## Ammonia loss in a tube with a reactive wall

A carrier gas with a small admixture of ammonia flows through a hot metal tube. Ammonia decomposes by $2\,\mathrm{NH_3}\to\mathrm{N_2}+3\,\mathrm{H_2}$, both in the gas and on the wall. Wall loss takes two steps in series: diffusion across the tube, then reaction at the metal. The aim is the rate constant with which the ammonia concentration decays far downstream, for any ratio of the two steps.

### Premises and conventions

The tube is a circular cylinder of inner radius $a$. The radial coordinate is $r$, the axial coordinate is $z$, and ammonia enters at $z=0$. The premises are:

1. The state is steady and axisymmetric, and the temperature is uniform.
2. The axial velocity $u$ is the same at every $r$ and $z$ (plug flow), and there is no radial flow.
3. Ammonia is dilute. Its decomposition leaves $u$ and the diffusion coefficient $D$ unchanged.
4. Ammonia diffuses radially by Fick's law. Axial diffusion is omitted.
5. Gas-phase loss is first order: $k_g c$ molecules of ammonia disappear per unit volume and time, where $c(r,z)$ is the number concentration.
6. Wall loss is first order: $k_s c(a,z)$ molecules of ammonia disappear per unit wall area and time. The reverse reaction is omitted.

Thus $k_g$ is an inverse time and $k_s$ a velocity. Both count ammonia molecules consumed, so the stoichiometric factor 2 is contained in them. All of $u$, $D$, $a$, $k_s$ are positive, and $k_g\ge 0$.

### The balance equation

Consider the ring between $r$ and $r+dr$ with length $dz$. Its volume is $2\pi r\,dr\,dz$. Convection brings in a net amount $-u\,(\partial c/\partial z)\,2\pi r\,dr\,dz$ per unit time. The outward diffusive flux is $-D\,\partial c/\partial r$, so diffusion brings in a net amount
$$
\frac{\partial}{\partial r}\left(2\pi r D\frac{\partial c}{\partial r}\right)dr\,dz .
$$
The gas-phase reaction removes $k_g c\,2\pi r\,dr\,dz$. In the steady state the sum vanishes, and division by the volume gives
$$
u\frac{\partial c}{\partial z}=\frac{D}{r}\frac{\partial}{\partial r}\left(r\frac{\partial c}{\partial r}\right)-k_g c .
$$

At the wall, the diffusive flux that arrives equals the reactive loss:
$$
-D\left.\frac{\partial c}{\partial r}\right|_{r=a}=k_s\,c(a,z).
$$
On the axis there is no source, so $c$ stays finite and $r\,\partial c/\partial r\to0$ as $r\to0$.

Introduce the travel time $t=z/u$, the scaled radius $\rho=r/a$ and the dimensionless wall reactivity
$$
B=\frac{k_s a}{D}.
$$
Write $c=e^{-k_g t}\,w(\rho,t)$. Differentiation of the exponential produces $-k_g c$, which cancels the gas-phase term. What remains is
$$
\frac{\partial w}{\partial t}=\frac{D}{a^2}\,\frac1\rho\frac{\partial}{\partial\rho}\left(\rho\frac{\partial w}{\partial\rho}\right),
\qquad
-\left.\frac{\partial w}{\partial\rho}\right|_{\rho=1}=B\,w(1,t).
$$
The gas-phase reaction therefore adds $k_g$ to every decay constant and leaves the radial problem untouched.

### Radial modes

Insert $w=R(\rho)\,e^{-\mu Dt/a^2}$. The radial factor obeys
$$
(\rho R')'+\mu\rho R=0,\qquad R'(1)=-B\,R(1).
$$
To find the sign of $\mu$, multiply the equation by $R$ and integrate by parts from 0 to 1. The boundary term at the axis vanishes, and the wall condition gives
$$
\mu\int_0^1\rho R^2\,d\rho=\int_0^1\rho R'^2\,d\rho+B\,R(1)^2 .
$$
The right side is positive: it could vanish only for a constant $R$ with $R(1)=0$, which is the zero function. Hence $\mu>0$, and we may set $\mu=q^2$ with $q>0$.

The equation is now Bessel's equation of order zero in the variable $q\rho$. Its general solution combines $J_0(q\rho)$ and $Y_0(q\rho)$. The second function diverges logarithmically on the axis and is excluded, so $R=J_0(q\rho)$. With $J_0'=-J_1$, the wall condition becomes
$$
q\,J_1(q)=B\,J_0(q)=\frac{k_s a}{D}\,J_0(q).
$$

### Location of the roots

Let $j_{0,n}$ be the $n$th positive zero of $J_0$. At these points $J_1\ne0$, because the zeros of $J_0$ are simple, so none of them solves the wall condition. Elsewhere the condition reads $G(q)=B$ with
$$
G(x)=\frac{xJ_1(x)}{J_0(x)} .
$$
The identities $(xJ_1)'=xJ_0$ and $J_0'=-J_1$ give
$$
G'(x)=x\left[1+\frac{J_1(x)^2}{J_0(x)^2}\right]>0 .
$$
On $0<x<j_{0,1}$ the function $G$ rises from 0 to $+\infty$. Between consecutive zeros of $J_0$ it rises from $-\infty$ to $+\infty$. Each of these intervals therefore holds exactly one root:
$$
0<q_1<j_{0,1}<q_2<j_{0,2}<q_3<\dots
$$
Because $q_1<j_{0,1}$, the first mode $J_0(q_1\rho)$ is positive over the whole cross-section, wall included. This fact is needed below.

### Expansion of the inlet profile

Write $R_n=J_0(q_n\rho)$. Multiply the equation for $R_n$ by $R_m$, that for $R_m$ by $R_n$, and subtract. Integration yields
$$
(q_m^2-q_n^2)\int_0^1\rho R_mR_n\,d\rho=\Big[\rho\,(R_mR_n'-R_nR_m')\Big]_0^1=0 .
$$
The bracket vanishes at the axis through the factor $\rho$, and at the wall because both modes satisfy $R'=-BR$. Modes with different roots are thus orthogonal with weight $\rho$.

For the norm, differentiation with $J_1'(x)=J_0(x)-J_1(x)/x$ shows that
$$
\frac{d}{dx}\left\{\frac{x^2}{2}\left[J_0(x)^2+J_1(x)^2\right]\right\}=xJ_0(x)^2 ,
$$
and therefore
$$
N_n=\int_0^1\rho J_0(q_n\rho)^2\,d\rho=\frac{J_0(q_n)^2+J_1(q_n)^2}{2}.
$$

By the Sturm–Liouville theorem for this problem (the Dini expansion), the modes are complete for profiles that are square-integrable with weight $\rho$. For such an inlet profile $c_{\rm in}(\rho)$,
$$
c(\rho,t)=\sum_{n=1}^{\infty}C_n\,J_0(q_n\rho)\,e^{-\lambda_n t},
\qquad
C_n=\frac1{N_n}\int_0^1\rho\,c_{\rm in}J_0(q_n\rho)\,d\rho ,
$$
with
$$
\lambda_n=k_g+\frac{Dq_n^2}{a^2}.
$$

### The far-downstream decay constant

The inlet concentration is nonnegative and not zero everywhere. Since $J_0(q_1\rho)>0$, it follows that $C_1>0$: the slowest mode is present for every admissible inlet profile.

The mean concentration over the cross-section is $\bar c=2\int_0^1\rho c\,d\rho$. From $(xJ_1)'=xJ_0$, the mean of $J_0(q\rho)$ is $2J_1(q)/q$. The modes with $n\ge2$ decay at least as fast as $e^{-\lambda_2t}$. Parseval's relation and the Cauchy–Schwarz inequality then give
$$
\left|\,\bar c\,e^{\lambda_1t}-\frac{2J_1(q_1)}{q_1}C_1\right|
\le\sqrt2\left(\int_0^1\rho\,c_{\rm in}^2\,d\rho\right)^{1/2}e^{-(\lambda_2-\lambda_1)t}.
$$
The right side tends to zero, and the constant on the left is positive because $J_1(q_1)=BJ_0(q_1)/q_1>0$. Far downstream, $\bar c$ is therefore proportional to $e^{-\lambda_1 z/u}$, with
$$
\boxed{\;\lambda_1=k_g+k_w,\qquad k_w=\frac{Dq_1^2}{a^2},\qquad q_1J_1(q_1)=\frac{k_sa}{D}J_0(q_1)\;}
$$
where $q_1$ is the smallest positive root. The constant $\lambda_1$ is a rate per unit travel time; the decay constant per unit length is $\lambda_1/u$.

A balance over the whole cross-section gives the same wall term. Integrating the transport equation over $\rho$ yields $d\bar c/dt=-k_g\bar c-(2k_s/a)\,c(1,t)$. In the first mode the ratio of wall to mean concentration is
$$
\frac{c(1,t)}{\bar c}=\frac{q_1J_0(q_1)}{2J_1(q_1)}=\frac{q_1^2}{2B},
$$
and $(2k_s/a)\,q_1^2/(2B)=Dq_1^2/a^2$. The ratio is below 1, because $q_1^2<2B$ (proved under "Bounds between the limits"). The wall reaction depletes the gas next to the metal, diffusion resupplies it at a finite rate, and $k_w$ stays below $2k_s/a$.

### Slow and fast walls

**Slow wall, $B\to0$.** The root tends to zero because $G$ is increasing and $G(0)=0$. The power series of the Bessel functions give
$$
G(x)=\frac{x^2/2-x^4/16+\dots}{1-x^2/4+\dots}=\frac{x^2}{2}+\frac{x^4}{16}+O(x^6).
$$
Setting this equal to $B$ and solving for $x^2$ gives $q_1^2=2B-B^2/2+O(B^3)$, hence
$$
k_w=\frac{2k_s}{a}\left[1-\frac B4+O(B^2)\right].
$$
The leading term is the wall reactivity times the ratio of wall area to volume, $2/a$.

**Fast wall, $B\to\infty$.** Since $G$ is bounded on every interval $[0,j_{0,1}-\varepsilon]$ with $0<\varepsilon<j_{0,1}$, the root must approach $j_{0,1}$. Put $q_1=j_{0,1}-\delta$. Then $J_0(q_1)=\delta J_1(j_{0,1})+O(\delta^2)$. The product $xJ_1(x)$ has derivative $xJ_0(x)$, which vanishes at $j_{0,1}$, so $q_1J_1(q_1)=j_{0,1}J_1(j_{0,1})+O(\delta^2)$. The wall condition gives $\delta=j_{0,1}/B+O(B^{-2})$, and
$$
k_w=\frac{j_{0,1}^2D}{a^2}\left[1-\frac2B+O(B^{-2})\right].
$$
Here $j_{0,1}=$ 2.4048 and $j_{0,1}^2=$ 5.78. The wall chemistry has dropped out of the leading term.

**Bounds between the limits.** Because $G'(x)>x$ on $0<x<j_{0,1}$, integration gives $G(x)>x^2/2$, so $q_1^2<2B$. Together with $q_1<j_{0,1}$ this proves, for every positive $B$,
$$
k_w<\frac{2k_s}{a},\qquad k_w<\frac{j_{0,1}^2D}{a^2}.
$$
Each limiting value is an upper bound.

### What the decay constant reveals about the wall

Define the sensitivity $S=\partial\ln k_w/\partial\ln k_s$ at fixed $D$ and $a$. Since $k_w\propto q_1^2$ and $dB=G'(q_1)\,dq_1$,
$$
S=\frac{2B}{q_1G'(q_1)} .
$$
The wall condition gives $J_1(q_1)/J_0(q_1)=B/q_1$, so $G'(q_1)=q_1(1+B^2/q_1^2)$ and
$$
S=\frac{2B}{q_1^2+B^2}.
$$
This tends to 1 for slow walls, where $q_1^2\to2B$, and to 0 for fast walls. At fixed $k_s$ and $a$, the form $k_w=(D/a^2)\,q_1^2(k_sa/D)$ gives the sensitivity to $D$ as $1-S$.

The relation can also be inverted. From a decay constant $\lambda_1$ with $0<\lambda_1-k_g<j_{0,1}^2D/a^2$, one forms $q_1=a\sqrt{(\lambda_1-k_g)/D}$ and obtains $k_s=(D/a)\,G(q_1)$.

### Uniform inlet concentration

For $c_{\rm in}=c_0$ the coefficients are $C_n=c_0J_1(q_n)/(q_nN_n)$. Multiplication by the mode mean $2J_1(q_n)/q_n$, and use of $J_0(q_n)=q_nJ_1(q_n)/B$ in $N_n$, give
$$
\frac{\bar c}{c_0}=\sum_{n=1}^\infty A_ne^{-\lambda_nt},
\qquad A_n=\frac{4B^2}{q_n^2\,(q_n^2+B^2)} .
$$
All $A_n$ are positive, and Parseval's relation for the constant profile gives $\sum_nA_n=1$. Keeping the first term therefore leaves a positive remainder no larger than $(1-A_1)e^{-\lambda_2t}$.

### Numerical illustration: ammonia in a hot metal tube

Take a model tube of radius 10 mm and heated length 10 cm, with a plug-flow velocity of 20 cm/s and a uniform inlet concentration. The kinetic and transport parameters are assumed: $D=$ 2 cm²/s, $k_s=$ 3 cm/s and $k_g=$ 0.2 s⁻¹. The results belong to this model, not to a particular metal.

The dimensionless wall reactivity is $B=k_sa/D=$ 1.50. The first root of $qJ_1(q)=BJ_0(q)$ is $q_1=$ 1.457, which gives the following rate constants.

| Quantity | Value (s⁻¹) |
|---|---|
| Wall term $k_w=Dq_1^2/a^2$ | 4.25 |
| Slow-wall expression $2k_s/a$ | 6 |
| Fast-wall expression $j_{0,1}^2D/a^2$ | 11.6 |
| Total decay constant $\lambda_1=k_g+k_w$ | 4.45 |

The wall term lies below both limiting expressions, as the bounds require. The concentration falls by a factor $e$ over the length $u/\lambda_1=$ 4.50 cm in the far-downstream regime. The wall concentration there is 0.708 of the mean. The sensitivity is $S=$ 0.686, so both the wall reaction and diffusion influence the result.

The curve of $k_w$ bends away from the slow-wall line as $k_s$ grows and levels off towards the fast-wall value. It is plotted against $k_s$ on logarithmic axes, together with the two limiting expressions, for fixed $a=$ 10 mm and $D=$ 2 cm²/s. The vertical line marks the assumed $k_s=$ 3 cm/s, which lies in the transition between the two regimes.

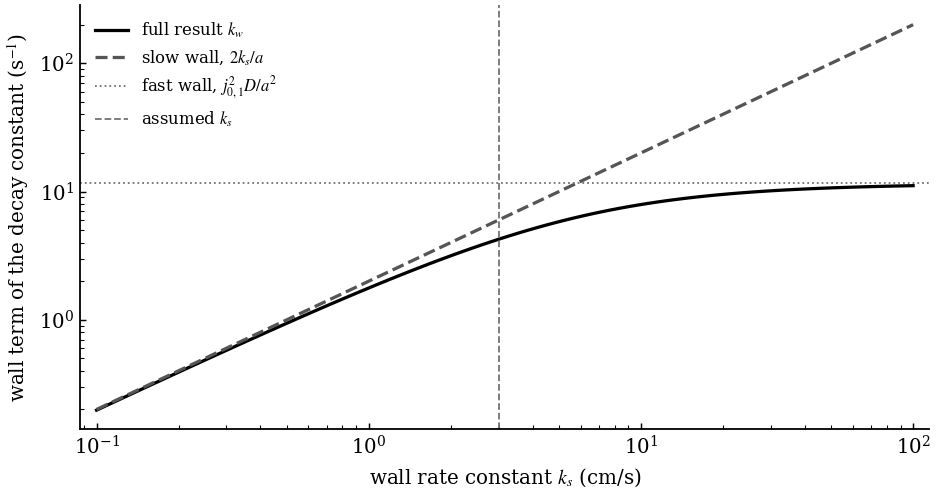

The travel time through the heated length is $L/u=$ 0.500 s. With $A_1=$ 0.970, the first mode gives an outlet fraction $\bar c/c_0=$ 0.105. The remaining modes add at most 6.5 × 10⁻¹⁰. Using $2k_s/a$ in place of $k_w$, with no radial depletion, would give 0.0450 and so underestimate the surviving ammonia. Conversely, reading the wall reactivity from $k_w$ as $ak_w/2$ would return 2.12 cm/s instead of the assumed 3 cm/s.